# Apparent capacitance of a gate line across many fins

## Problem

A silicided polysilicon gate runs across $N$ parallel fins of a wide silicon-on-insulator (SOI) transistor and is fed at one end. Its total line resistance is $R$ and its total capacitance is $C$.

(a) Find the input admittance in the limit of many fins.
(b) Expand it at low frequency.
(c) Find the equivalent series resistance and series capacitance.
(d) Prove that the extracted capacitance is too small, and bound the error.
(e) Find the corrections for finite $N$.
(f) Evaluate the results for a model transistor.

## Premises and conventions

1. **Geometry.** The line extends from the feed at $y=0$ to $y=W=Np$, where $p$ is the fin pitch. Fin $k$ sits in the middle of its cell, at $y_k=(k-\tfrac12)p$.
2. **Resistance.** Silicide and polysilicon share one potential in each cross section. Together they form an ohmic line of uniform resistance $R/W$ per length, without inductance or contact resistance.
3. **Capacitance.** Each cell has the same frequency-independent small-signal capacitance $c=C/N$ between the gate at $y_k$ and ac ground. It includes the gate-to-channel and the parasitic capacitance. Channel, source, drain and substrate are at ac ground, and the dielectric does not leak.
4. **Ends.** The voltage amplitude at the feed is $V_0$. The far end is open.
5. **Phasors.** Signals vary as $e^{j\omega t}$ with $j^2=-1$ and $\omega>0$. The line current $I$ is positive toward increasing $y$. The dimensionless frequency is $\theta=\omega RC$.

The input admittance $Y=I(0)/V_0$ can be read as a parallel circuit or as a series circuit:

$$Y=G+j\omega C_p,\qquad Z=\frac1Y=R_s+\frac{1}{j\omega C_s}. \tag{1}$$

These equations define the two apparent capacitances $C_p$ and $C_s$. Parts (a) to (d) use the limit $N\to\infty$ at fixed $R$, $C$ and $W$.

## (a) Input admittance

In this limit an element $dy$ has resistance $(R/W)\,dy$ and capacitance $(C/W)\,dy$. Ohm's law gives the voltage drop along it, and Kirchhoff's current law gives the current that leaves through its capacitance:

$$\frac{dV}{dy}=-\frac RW\,I,\qquad \frac{dI}{dy}=-j\omega\frac CW\,V. \tag{2}$$

Differentiating the first equation and inserting the second yields

$$\frac{d^2V}{dy^2}=\frac{u^2}{W^2}\,V,\qquad u^2=j\theta .$$

The general solution is a combination of $\cosh[u(1-y/W)]$ and $\sinh[u(1-y/W)]$. The open end requires $dV/dy=0$ at $y=W$, which removes the second function. The condition $V(0)=V_0$ fixes the amplitude of the first, and the current follows from (2):

$$V(y)=V_0\,\frac{\cosh[u(1-y/W)]}{\cosh u},\qquad I(y)=\frac{V_0\,u}{R}\,\frac{\sinh[u(1-y/W)]}{\cosh u}. \tag{3}$$

Setting $y=0$ and using $u^2/R=j\omega C$ gives

$$Y=\frac uR\tanh u=j\omega C\,\frac{\tanh u}{u}. \tag{4}$$

This expression is even in $u$, so either square root of $j\theta$ may be taken. Choose $u=(1+j)a/2$ with $a=\sqrt{2\theta}$. Then

$$\frac1u=\frac{1-j}{a},\qquad \tanh u=\frac{\sinh a+j\sin a}{\cosh a+\cos a}.$$

Multiplying these factors and comparing (4) with (1) separates the real and imaginary parts:

$$\frac{G}{\omega C}=\frac{\sinh a-\sin a}{a(\cosh a+\cos a)},\qquad \frac{C_p}{C}=\frac{\sinh a+\sin a}{a(\cosh a+\cos a)}. \tag{5}$$

## (b) Low-frequency expansion

The odd function $t=\tanh u$ satisfies $dt/du=1-t^2$. Insert $t=u+b_3u^3+b_5u^5+\dots$ and compare equal powers of $u$:

$$3b_3=-1,\quad 5b_5=-2b_3,\quad 7b_7=-(2b_5+b_3^2),\quad 9b_9=-2(b_7+b_3b_5).$$

Solving these equations in turn gives

$$\frac{\tanh u}{u}=1-\frac{u^2}{3}+\frac{2u^4}{15}-\frac{17u^6}{315}+\frac{62u^8}{2835}-\dots \tag{6}$$

The poles nearest to the origin lie at $u=\pm j\pi/2$, so the series converges for $\theta<\pi^2/4$.

With $u^2=j\theta$, $u^4=-\theta^2$ and $u^6=-j\theta^3$, equation (4) becomes

$$Y=j\omega C\left[1-\frac{j\theta}{3}-\frac{2\theta^2}{15}+\frac{17j\theta^3}{315}+O(\theta^4)\right].$$

The odd powers of $\theta$ in the bracket produce the conductance, and the even powers produce the capacitance. Through third order in $\omega$,

$$\boxed{\,Y\simeq\frac{\omega^2RC^2}{3}+j\omega C\left[1-\frac{2(\omega RC)^2}{15}\right]} \tag{7}$$

The next term of the real part is of order $\omega^4$, and that of the imaginary part is of order $\omega^5$. The parallel reading is therefore

$$G\simeq\frac{\omega C\theta}{3},\qquad C_p\simeq C\left(1-\frac{2\theta^2}{15}\right). \tag{8}$$

## (c) Series resistance and series capacitance

The impedance requires the reciprocal of (6). The geometric series gives

$$u\coth u=1+\frac{u^2}{3}+\left(\frac19-\frac{2}{15}\right)u^4+O(u^6)=1+\frac{u^2}{3}-\frac{u^4}{45}+O(u^6).$$

Divide by $j\omega C$. Since $u^2/(j\omega C)=R$, the second term becomes a resistance:

$$Z=\frac R3\left[1+O(\theta^2)\right]+\frac{1}{j\omega C}\left[1+\frac{\theta^2}{45}+O(\theta^4)\right].$$

Comparison with (1) yields

$$\boxed{\,R_s\simeq\frac R3,\qquad C_s\simeq C\left(1-\frac{\theta^2}{45}\right)} \tag{9}$$

The factor $1/3$ also follows from the dissipated power. As $\theta\to0$, equation (3) gives $I(y)=I(0)(1-y/W)$, because each element draws the same charging current. Equating the mean power in the line to $\tfrac12R_s|I(0)|^2$ gives

$$R_s=\frac RW\int_0^W\left(1-\frac yW\right)^2dy=\frac R3 .$$

At any frequency, inverting (1) connects the two readings:

$$R_s=\frac{G}{G^2+\omega^2C_p^2},\qquad C_s=C_p+\frac{G^2}{\omega^2C_p},\qquad C_p=\frac{C_s}{1+(\omega R_sC_s)^2}. \tag{10}$$

To leading order $\omega R_sC_s=\theta/3$, so the last relation splits the coefficient in (8) as

$$\frac{2}{15}=\frac19+\frac1{45}.$$

The part $1/9$ is what a lumped resistor $R/3$ in series with $C$ would produce. The part $1/45$ comes from the distribution of the resistance along the line, and it remains in the series reading.

## (d) Sign and size of the error

Use the Mittag-Leffler partial-fraction expansions, which hold for every $u$ away from the poles:

$$\frac{\tanh u}{u}=\sum_{n=0}^\infty\frac{2}{\lambda_n^2+u^2},\qquad \frac{\coth u}{u}=\frac1{u^2}+\sum_{n=1}^\infty\frac{2}{n^2\pi^2+u^2},$$

where $\lambda_n=(n+\tfrac12)\pi$. Expanding the first sum in powers of $u^2$ and comparing with (6) gives

$$\sum_{n=0}^\infty\frac{2}{\lambda_n^2}=1,\qquad \sum_{n=0}^\infty\frac{2}{\lambda_n^6}=\frac2{15},\qquad \sum_{n=0}^\infty\frac{2}{\lambda_n^{10}}=\frac{62}{2835}.$$

By (4), $C_p/C$ is the real part of $\tanh u/u$ at $u^2=j\theta$, which equals $\sum_n 2\lambda_n^2/(\lambda_n^4+\theta^2)$. The relative deficit is thus

$$\delta\equiv1-\frac{C_p}{C}=\sum_{n=0}^\infty\frac{2}{\lambda_n^2}\,\frac{s_n}{1+s_n},\qquad s_n=\frac{\theta^2}{\lambda_n^4}.$$

Each term is positive and increases with $\theta$. Hence $C_p$ lies below $C$ and falls monotonically with frequency. Applying $s-s^2<s/(1+s)<s$ to each term gives, for every $\theta>0$,

$$\frac{2\theta^2}{15}-\frac{62\theta^4}{2835}<\delta<\frac{2\theta^2}{15}. \tag{11}$$

For the series reading, take the imaginary part of $Z=R\coth u/u$ in the second expansion:

$$\frac{C}{C_s}=1+2\theta^2\sum_{n=1}^\infty\frac{1}{n^4\pi^4+\theta^2}>1 .$$

Together with the last relation of (10), this proves that

$$C_p<C_s<C$$

at every nonzero frequency under the stated premises. Both extracted capacitances are too small.

The upper bound in (11) also supplies a measurement condition. The deficit stays below a tolerance $\delta_0$ if the frequency $f=\omega/2\pi$ satisfies

$$f\le f_0=\frac{1}{2\pi RC}\sqrt{\frac{15\,\delta_0}{2}}. \tag{12}$$

## (e) Finite number of fins

Let $\xi_k=(k-\tfrac12)/N$ and $v_k=V(y_k)/V_0$. Fin $l$ draws the current $j\omega cV_0v_l$. Its path from the feed shares the resistance $R\min(\xi_k,\xi_l)$ with the path to fin $k$. Superposing the voltage drops gives

$$v_k=1-j\theta\sum_{l=1}^NK_{kl}v_l,\qquad K_{kl}=\frac{\min(\xi_k,\xi_l)}{N}.$$

The row sums of $K$, split at $l=k$, are

$$m_k=\sum_{l=1}^NK_{kl}=\frac{k^2}{2N^2}+\frac{N-k}{N}\,\xi_k=\xi_k-\frac{\xi_k^2}{2}+\frac1{8N^2}.$$

Iterating twice from $v_k=1$ yields

$$v_k=1-j\theta m_k-\theta^2\sum_lK_{kl}m_l+O(\theta^3).$$

The input current is the sum of the fin currents, so $Y=j\omega C\langle v\rangle$, where the brackets denote the average over the fins. Because $K$ is symmetric, the average of $\sum_lK_{kl}m_l$ equals $\langle m^2\rangle$. Therefore

$$Y=j\omega C\left[1-j\theta\langle m\rangle-\theta^2\langle m^2\rangle+O(\theta^3)\right].$$

The sums of the powers of $k$ up to the fourth give

$$\langle m\rangle=\frac13+\frac1{6N^2},\qquad \langle m^2\rangle=\frac2{15}+\frac1{12N^2}+\frac1{30N^4}. \tag{13}$$

These averages replace $1/3$ and $2/15$ in (7). The limit $N\to\infty$ recovers (7) without use of the differential equation.

## (f) Numerical illustration

Take a model SOI transistor whose gate is a flat strip of silicide on polysilicon, covering the top and both sidewalls of each inverted fin. All parameters in the table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Number of fins $N$ | 200 |
| Fin pitch $p$ | 100 nm |
| Fin height $H$ | 40 nm |
| Fin width $w$ | 20 nm |
| Gate length $L$ | 50 nm |
| Capacitance-equivalent oxide thickness $t_{ox}$ | 2 nm |
| Relative permittivity $\varepsilon_{ox}$ | 3.9 |
| Parasitic capacitance per cell $c_{par}$ | 0.04 fF |
| Silicide sheet resistance $\rho_1$ | 10 Ω per square |
| Polysilicon sheet resistance $\rho_2$ | 200 Ω per square |

The line has length $W=Np$, which is 20 µm. By premise 2 its two layers conduct in parallel. Treating the three gated faces of a fin as parallel-plate capacitors, with $\varepsilon_0$ the vacuum permittivity,

$$R=\frac{\rho_1\rho_2}{\rho_1+\rho_2}\,\frac WL,\qquad C=N\left[\frac{\varepsilon_{ox}\varepsilon_0L(2H+w)}{t_{ox}}+c_{par}\right].$$

This gives $R$ = 3810 Ω, $C$ = 25.27 fF and $RC$ = 96.3 ps. By (13), the finite number of fins raises the coefficients $1/3$ and $2/15$ by the fractions 1.25 × 10⁻⁵ and 1.56 × 10⁻⁵. Both are below $10^{-4}$, and the continuum formulas are used from here on.

At a measuring frequency of 1 GHz, $\theta$ = 0.605, which lies inside the range of convergence of (6).

| Quantity | Closed form, (5) and (10) | Expansion, (8) and (9) |
|---|---|---|
| $G$ (µS) | 30.2 | 32.0 |
| $C_p$ (fF) | 24.10 | 24.03 |
| $R_s$ (Ω) | 1267 | 1270 |
| $C_s$ (fF) | 25.06 | 25.06 |

The parallel reading underestimates $C$ by 4.60 %, between the bounds of 4.58 % and 4.88 % from (11). The series reading underestimates it by 0.803 %. By (12), the deficit of the parallel reading stays below 1 % for frequencies up to 453 MHz.

The relative deficits $1-C_p/C$ and $1-C_s/C$ from (5) and (10) are plotted against frequency for $RC$ = 96.3 ps, together with their leading terms $2\theta^2/15$ and $\theta^2/45$. At low frequency both grow as $f^2$, with the series deficit six times smaller, and the parallel deficit reaches the tolerance of 1 % just above $f_0$. At higher frequencies both fall below their leading terms, and the series reading remains the closer to $C$.

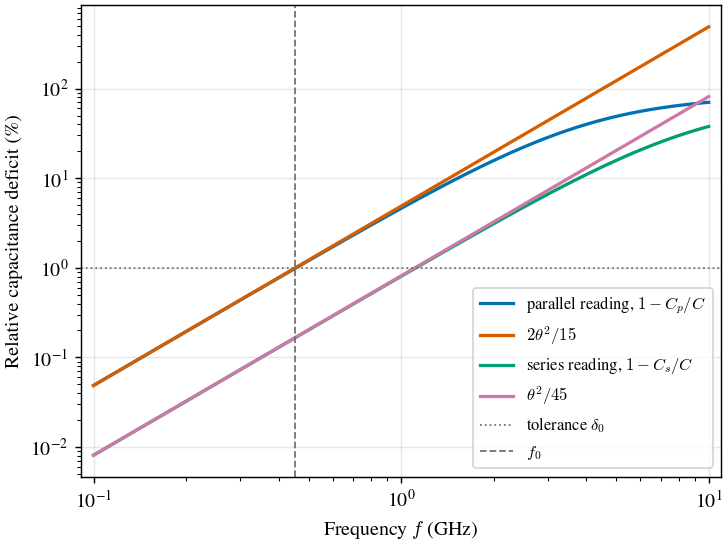

